# An ion runs out of choices

Follow one neodymium ion as its crystal cools. The ion is a tiny magnet with ten possible states, and at high temperature it wanders through all of them almost evenly. By the end it will have settled into one. The crystal here is a model, not a particular compound. In it, magnetic order sets in at 5 K, marked $T_N$, with neighbouring ions pointing in opposite directions.

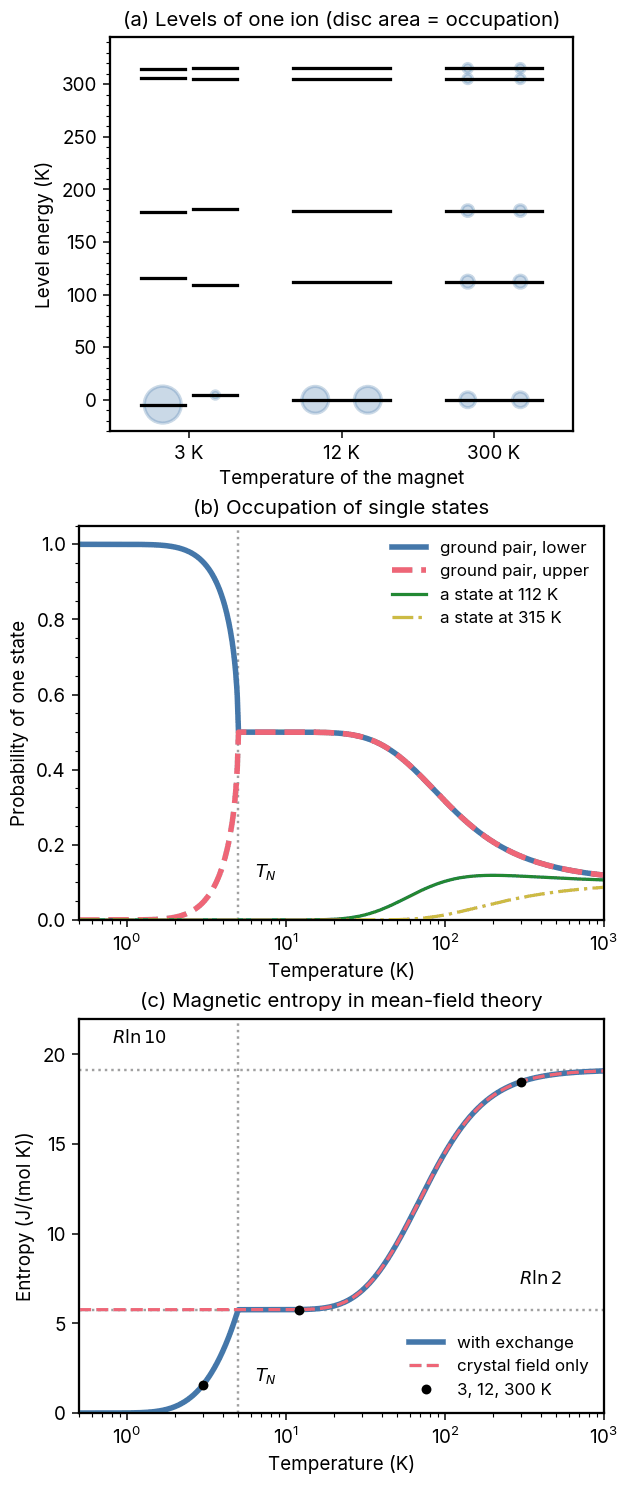

## Ten become two

Start at the right of panel (a), at 300 K. Every level carries two discs, one for each state. The lowest discs are the largest, so the ion already has preferences. They come from the electric field of the surrounding atoms, the "crystal field", which makes some states cheaper than others.

Now cool to 12 K. Only the bottom two discs remain. The electric field cannot choose between them: the two states are twins with all internal motion reversed, and their magnetism points in opposite directions.

Panel (b), read from right to left, shows what follows. Once the upper levels have emptied, the blue and salmon curves run together along a flat stretch. The crystal keeps getting colder, yet the ion's odds hardly change.

## Two become one

At $T_N$ the curves part. The neighbours have begun to line up, and their influence (the "exchange") makes one twin cheaper. As more ions choose, the influence grows, which makes the next choice easier. That feedback is why the curves split so steeply.

You can check the result at 3 K. In panel (a), measure the gap between the two lowest bars and divide it by 3 K. The answer is about 3, so the upper twin should be occupied $e^{-3}\approx 1/20$ as often as the lower. The two disc areas, and the curves in panel (b), agree.

## Counting the choices

Entropy $S$ keeps the tally. With the gas constant $R=8.3$ J/(mol K), the number $e^{S/R}$ tells how many equally likely states would give the same uncertainty. The black dot at 300 K in panel (c) gives about 9. Put the height of the dot at 3 K into the same formula and you get about 1.2: the ion has nearly decided.

Compare the two slopes of the blue curve. The larger loss of entropy happens far above $T_N$, while the magnet is still disordered. Magnetic order only has to settle the last choice, between two twins, and that is worth $R\ln 2$.

The sharp corner at $T_N$ comes from letting each ion feel only the average of its neighbours. In a real crystal, nearby ions start to coordinate slightly earlier, so part of that last loss would come above $T_N$.